Student: You claim that two fermions on a chain bind for any attraction, that they bind for repulsion too, and that the pair has complex momenta. How can something with complex momenta be a state at all?

Lecturer: We will derive the pair twice, once with complex momenta and once with real ones. Take an infinite chain of spacing a, measure positions in units of a and wave numbers in units of 1/a, and use the Hubbard Hamiltonian

H = −t Σ [c†(j,σ) c(j+1,σ) + c†(j+1,σ) c(j,σ)] + U Σ n(j,↑) n(j,↓).

The first sum runs over sites j and spins σ, the second over sites. We take t > 0 and real U ≠ 0, and put u = U/(4t), which carries the sign of U. The empty lattice has zero energy. For two ⁶Li atoms in a one-dimensional lattice, ↑ and ↓ label two internal states, and U stands for the on-site interaction selected by the magnetic field near a Feshbach resonance. Attraction means U < 0.

The total momentum K is conserved. We choose −π < K ≤ π and write C = cos(K/2), so that C ≥ 0. Square roots are principal roots, with non-negative real part. The first claim is that the pair has the energy

E(K) = sign(U) √(U² + 16t² cos²(K/2)).   (1)

Student: For U > 0 that is positive. What does "bound" mean then?

Lecturer: For K ≠ π it means an eigenstate of fixed K whose amplitude is square summable in the distance between the particles. The sign of the energy does not enter the definition. We will treat K = π separately.

FIRST ROUTE: THE POLE OF THE S-MATRIX

Lecturer: Let ψ(x,y) be the amplitude for ↑ at site x and ↓ at site y. The Schrödinger equation is

−t[ψ(x+1,y) + ψ(x−1,y) + ψ(x,y+1) + ψ(x,y−1)] + U δ(x,y) ψ(x,y) = E ψ(x,y),   (2)

with δ the Kronecker symbol. A symmetric ψ is a spin singlet and an antisymmetric ψ a triplet, so it suffices to give ψ for x ≤ y. Take K ≠ π and try the Bethe form

ψ(x,y) = A exp(ik₁x + ik₂y) + B exp(ik₂x + ik₁y),   x ≤ y,   (3)

with k₁ = K/2 + q and k₂ = K/2 − q.

Student: That is a guess. It could miss the very state we want.

Lecturer: We can show that it does not. Any state of momentum K can be written ψ = exp(iK(x+y)/2) φ(r), with r = y − x. The two hops that raise r carry the phases exp(iK/2) and exp(−iK/2), which add to 2C, and so do the two hops that lower r. Equation (2) becomes

−2tC[φ(r+1) + φ(r−1)] + U δ(r,0) φ(r) = E φ(r).   (4)

For r ≥ 1 this is a second-order recurrence with constant coefficients. Its general solution on r ≥ 0 is φ(r) = A exp(−iqr) + B exp(iqr), which is (3), with

E = −4tC cos q = −2t(cos k₁ + cos k₂).   (5)

With q complex, (5) reaches every energy. The exception to the two-exponential form is sin q = 0, where the solutions are (±1)ʳ times a linear function of r, and none of those decays. A decaying solution is therefore a single exponential. That disposes of the triplet: it needs φ(0) = 0, and a single exponential does not vanish there.

Student: So far U has done nothing.

Lecturer: It enters at r = 0. For the singlet φ(−1) = φ(1), so (4) reads −4tC φ(1) + U φ(0) = E φ(0). Insert φ(0) = A + B, φ(1) = (A + B) cos q − i(A − B) sin q and the energy (5). The terms in cos q cancel, and after division by 4t we have

(u + iC sin q) A + (u − iC sin q) B = 0.   (6)

For 0 < q < π the wave A runs toward r = 0 and the wave B runs away from it, so we define the singlet S-matrix as S = B/A. Since sin k₁ − sin k₂ = 2C sin q,

S = (C sin q − iu)/(C sin q + iu) = (sin k₁ − sin k₂ − 2iu)/(sin k₁ − sin k₂ + 2iu).   (7)

For real q we have |S| = 1. These scattering states fill the band −4tC ≤ E ≤ 4tC.

Student: And now you want S to be infinite. That sounds like an infinite wave function.

Lecturer: S is a ratio, and its pole means A = 0 with B finite. Replacing q by −q just exchanges A and B, so we may take Im q = κ > 0. Then exp(−iqr) grows with r and exp(iqr) decays. Square summability demands A = 0, and (6) then demands

C sin q = −iu,   (8)

which is the pole of (7). Write q = q′ + iκ, so that sin q = sin q′ cosh κ + i cos q′ sinh κ. The real part of (8) gives sin q′ = 0. The imaginary part gives C cos q′ sinh κ = −u, and because C and κ are positive, the sign of u decides between q′ = 0 and q′ = π:

q = iκ for U < 0,   q = π + iκ for U > 0,   sinh κ = |u|/C.   (9)

So cos q = −sign(U) cosh κ, and (5) gives

E = sign(U) 4tC cosh κ = sign(U) 4t √(C² + u²),

which is (1). For r ≥ 0 the amplitude is

φ(r) = B exp(−κr) for U < 0,   φ(r) = B (−1)ʳ exp(−κr) for U > 0,   (10)

with φ(−r) = φ(r). That answers your first question. The imaginary parts of k₁ and k₂ cancel in K, and they describe the decay in the relative distance.

Student: I see a bound state, but no string.

Lecturer: Look at the sines. At the pole sin k₁ − sin k₂ = −2iu. Call their mean Λ. Then

sin k₁ = Λ − iu with Im k₁ > 0,   sin k₂ = Λ + iu with Im k₂ < 0.   (11)

This is the k-Λ string of length m = 1. Its centre is

Λ = sin(K/2) cos q = −(E/4t) tan(K/2),   (12)

which is real. It is odd in K, and |Λ| = |sin(K/2)| √(1 + u²/C²) rises monotonically from zero to infinity as |K| goes from 0 to π. Each real Λ therefore labels one pair state.

Student: To get the energy from (11) you need cosines, and a sine fixes a cosine up to a sign. You could pick whichever sign you like.

Lecturer: The decay has picked it already. For k = k′ + ik″,

Im sin k = cos k′ sinh k″,   Re cos k = cos k′ cosh k″.

So the sign of Re cos k is the sign of Im sin k times the sign of Im k. For both momenta in (11) this product is −sign(U). Hence cos k₁ = −sign(U) √(1 − (Λ − iu)²), and cos k₂ is its complex conjugate. Equation (5) becomes

E = 4t sign(U) Re √(1 − (Λ + iu)²).   (13)

For repulsion this is 4t Re √(1 − (Λ + iu)²). For the attractive lithium pair the minus sign is needed.

Student: Why call it m = 1? What would a larger m be?

Lecturer: A string of 2m particles. For that we use the Lieb–Wu equations, the Bethe equations of H for N fermions on a ring of L sites, M ≤ N/2 of them with spin ↓. They involve N momenta kⱼ and M spin rapidities λₙ:

exp(ikⱼL) = Πₙ (sin kⱼ − λₙ + iu)/(sin kⱼ − λₙ − iu),   (14)

Πⱼ (λₙ − sin kⱼ + iu)/(λₙ − sin kⱼ − iu) = Πₗ (λₙ − λₗ + 2iu)/(λₙ − λₗ − 2iu),   (15)

where the last product omits l = n. The energy is −2t Σⱼ cos kⱼ. For N = 2 and M = 1 the right side of (15) is 1, which gives λ = (sin k₁ + sin k₂)/2. Then (14) says exp(ik₁L) = 1/S. With Im k₁ > 0 the left side vanishes as L → ∞, and we are back at the pole.

The same reasoning applies at any fixed N with finite rapidities. A momentum that keeps Im k > 0 as L → ∞ needs a vanishing numerator in (14), so sin k = λₙ − iu for some n. One that keeps Im k < 0 needs a vanishing denominator, so sin k = λₙ + iu.

Now I add a premise, the string hypothesis. In this limit m rapidities form the ladder

λₙ = Λ + i(m + 1 − 2n)u,   n = 1, …, m,   Λ real,   (16)

whose spacing 2iu matches the zeros and poles on the right of (15). Each λₙ carries two momenta, with sines λₙ − iu and λₙ + iu, and the 2m momenta are distinct modulo 2π.

Student: Then the energy is a sum of 2m cosines. How can it collapse to one square root?

Lecturer: Because λₙ − iu = λₙ₊₁ + iu, every inner value of the sine occurs twice. Two distinct momenta with the same sine are k and π − k, and their cosines cancel. What remains are the two ends,

sin k = λ₁ + iu = Λ + imu   and   sin k = λₘ − iu = Λ − imu.

These sines are not real, so neither are the momenta. Within the string the first can make a denominator of (14) vanish but no numerator, so it has Im k < 0. The second has Im k > 0 by the converse argument. Our sign rule for the cosines applies with u replaced by mu, and gives

Eₘ(Λ) = 4t sign(U) Re √(1 − (Λ + imu)²).   (17)

So sin k = Λ ± imu describes the two ends of the string. For m = 1 there are no inner momenta, and (17) is (13). For large |z| we have √(1 − z²) = ±iz + O(1/z), so Eₘ tends to mU as |Λ| → ∞. That is the interaction energy of m doubly occupied sites.

SECOND ROUTE: AN INTEGRAL EQUATION IN MOMENTUM SPACE

Student: I would like to see the pair without an ansatz, without an S-matrix and without continuing any momentum into the complex plane.

Lecturer: Start again from H, on a ring of L sites. Use the basis in which ↑ has the real momentum K/2 + p and ↓ has K/2 − p. The kinetic energy is diagonal:

−2t[cos(K/2 + p) + cos(K/2 − p)] = −W cos p,   W = 4t cos(K/2).

In each basis state the amplitude for both particles to sit on site j is exp(iKj)/L, whatever p is. The interaction therefore has the matrix element U × L × (1/L²) = U/L between any two of these states. It is an operator of rank one. If f(p) is the amplitude in this basis,

(E + W cos p) f(p) = (U/L) Σ f(p′),

with the sum over all p′. As L → ∞ this becomes

(E + W cos p) f(p) = U f₀,   f₀ = (1/2π) ∫ f(p′) dp′,   (18)

where integrals over momentum run from −π to π. The number f₀ is the amplitude at zero separation. By Parseval's theorem, a bound state is a square-integrable f.

Student: You are about to divide by E + W cos p, and that can vanish.

Lecturer: It can if |E| ≤ W, so take that case first, with W > 0. If f₀ = 0, then (18) makes f vanish except at isolated points, and there is no state. If f₀ ≠ 0, then f diverges at least as fast as the inverse distance from a zero of E + W cos p, and it is not square integrable. So no bound state lies in the band or on its edges.

For |E| > W we may divide:

f(p) = U f₀/(E + W cos p).

A nonzero solution needs f₀ ≠ 0. This f is even in p, so it is symmetric under exchange of the two momenta and is a singlet, although we did not ask for one. Integrate over p and cancel f₀:

1 = U G(E),   G(E) = (1/2π) ∫ dp/(E + W cos p).   (19)

Substitute ξ = tan(p/2), so that cos p = (1 − ξ²)/(1 + ξ²) and dp = 2 dξ/(1 + ξ²). Then

G(E) = (1/π) ∫ dξ/[(E + W) + (E − W)ξ²],

with ξ running over the whole real line. Both coefficients in the denominator have the sign of E. The integral is an arctangent, and

G(E) = sign(E)/√(E² − W²).   (20)

Now (19) says two things: E has the sign of U, and E² − W² = U². Together they are (1).

Student: Why is there no threshold? A weak enough attraction ought to fail.

Lecturer: For W > 0, |G| diverges at each band edge and falls monotonically to zero away from the band. It therefore takes the value 1/|U| once on each side, however small |U| is, and the sign of U selects the side. The distance of the level from the nearer edge is

Δ = √(U² + W²) − W = U²/(|E| + W),

which behaves as U²/(2W) for U → 0 at fixed W > 0. For repulsion the level lies above the band. The pair cannot separate, because two free particles with that K have energies no higher than W.

Student: You have both times stepped around K = π.

Lecturer: There W = 0, and (18) is E f(p) = U f₀. All functions with f₀ = 0 have E = 0, so the band has collapsed to a point. The remaining solution is a constant f, with both particles on one site and E = U. We count this split-off level as the pair, and it agrees with (1).

The plot below shows the pair energy (1) and the band edges ±W against K, for an assumed hopping t/h = 1 kHz and an assumed attraction U/h = −3 kHz, with h Planck's constant, and for a repulsion of the same strength. At every K the attractive pair lies below the band of scattering states and the repulsive pair above it. As |K| goes from 0 to π, the distance Δ from the nearer edge grows, the band closes to a point, and the pair energy reaches U.

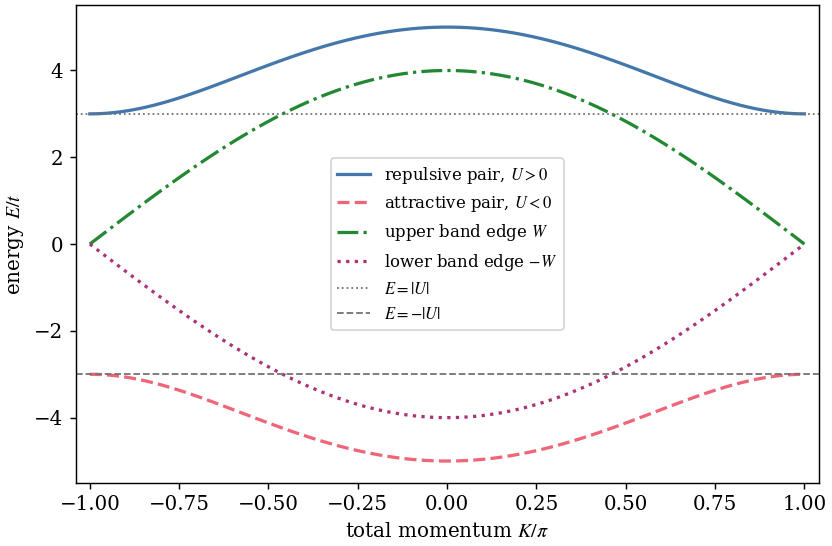

Student: This route has no rapidities, so it cannot give the string formula.

Lecturer: It gives (13) by algebra. Put ε = E/(4t), so that ε² = u² + C², and take K ≠ π. Ask for real numbers Λ and η such that

(ε + iη)² = 1 − (Λ + iu)².

The imaginary part gives η = −Λu/ε. The real part is ε² − η² = 1 − Λ² + u². Eliminating η,

Λ² (1 − u²/ε²) = 1 + u² − ε².

The left side is Λ²C²/ε² and the right side is 1 − C² = sin²(K/2). Hence Λ = ±ε tan(K/2). The sign is a choice of label, and the minus sign reproduces (12). The principal root of 1 − (Λ + iu)² then has real part |ε|. Since ε has the sign of U, we obtain E = 4t sign(U) Re √(1 − (Λ + iu)²).

Student: Equal energies could hide different states. Do the wave functions agree?

Lecturer: Each route found a single bound state of the same H at each K, so they must. We can check it on the probability D that the two particles share a site. From (10), the sum of exp(−2κ|r|) over all r is coth κ, so D = tanh κ = |u|/√(C² + u²). In the second route the norm is

(1/2π) ∫ |f|² dp = −U² |f₀|² dG/dE = |f₀|² |E|/|U|,

where I used (20) and E² − W² = U². Dividing |f₀|² by the norm gives D = |U|/|E|, the same number.

Student: What does that amount to for the lithium pair?

Lecturer: Take a model lattice with the assumed values t/h = 1 kHz, U/h = −3 kHz and a = 500 nm, where h is Planck's constant. Then u = −0.75. The results belong to this model, and a/κ is the decay length of the amplitude.

K = 0: E/h = −5 kHz, Δ/h = 1 kHz, a/κ = 721 nm, D = 0.600, Λ = 0.

K = π/2: E/h = −4.12 kHz, Δ/h = 1.29 kHz, a/κ = 541 nm, D = 0.728, Λ = 1.03.

K = 3π/4: E/h = −3.37 kHz, Δ/h = 1.84 kHz, a/κ = 351 nm, D = 0.891, Λ = 2.03.

The pair becomes smaller and more strongly bound as K grows, because the relative hopping 2tC in (4) decreases while U stays fixed. At K = π/2 the string formula (13) gives E/h = −4.12311 kHz. Diagonalising (4) as a matrix on −20 ≤ r ≤ 20 gives a lowest level of −4.12311 kHz.

WHAT EACH ROUTE ASSUMES

Student: Are these really two arguments, or one argument in two notations?

Lecturer: Neither uses a result of the other, and we can connect them afterwards. Any energy outside the band is E = −W cos q with q = iκ or q = π + iκ and κ > 0. Then (20) reads G = 1/(iW sin q), so

1 − U G = (C sin q + iu)/(C sin q).

The numerator is the denominator of S in (7). The solution of (19) and the pole of S are the same point.

Both routes assume the same model: two particles on an infinite uniform chain, one band, equal nearest-neighbour hopping for both spins, and an on-site U that depends on neither energy nor momentum. For the atoms near the resonance, this means that H contains no higher band, no separate molecular state and no trap along the chain, and that the magnetic field enters through the constant U.

Student: And what does the first route need in particular?

Lecturer: It uses nearest-neighbour hopping to make (4) a second-order recurrence, so that two exponentials exhaust the solutions. It uses the on-site form of the interaction to reduce the scattering to the single matching condition (6), and exchange symmetry to treat singlet and triplet separately. Square summability selects the pole and fixes the sign of the root. For m = 1 it needs neither the Lieb–Wu equations nor the string hypothesis, since (11) was derived from (2).

Student: And the second?

Lecturer: It uses conservation of K and the rank-one form of the interaction, with a square-integrable f as the criterion for binding. The step from (18) to (19) holds with any bounded pair kinetic energy in place of −W cos p, for E outside its range. The cosine band is used to exclude states inside the band and to evaluate G. In this route Λ is a parameter introduced to rewrite the energy, whereas in the first it is the spin rapidity of the Bethe equations.

Student: Then the formula for general m does not stand on the same footing as the pair.

Lecturer: It has more premises. Equations (1) and (13) follow from the two-particle Schrödinger equation by either route. Equation (17) for m > 1 follows from the first route together with the Lieb–Wu equations, the limit L → ∞ at fixed N, and the string hypothesis (16). It gives the energy of a string of that form, with the existence of such a solution taken as a premise.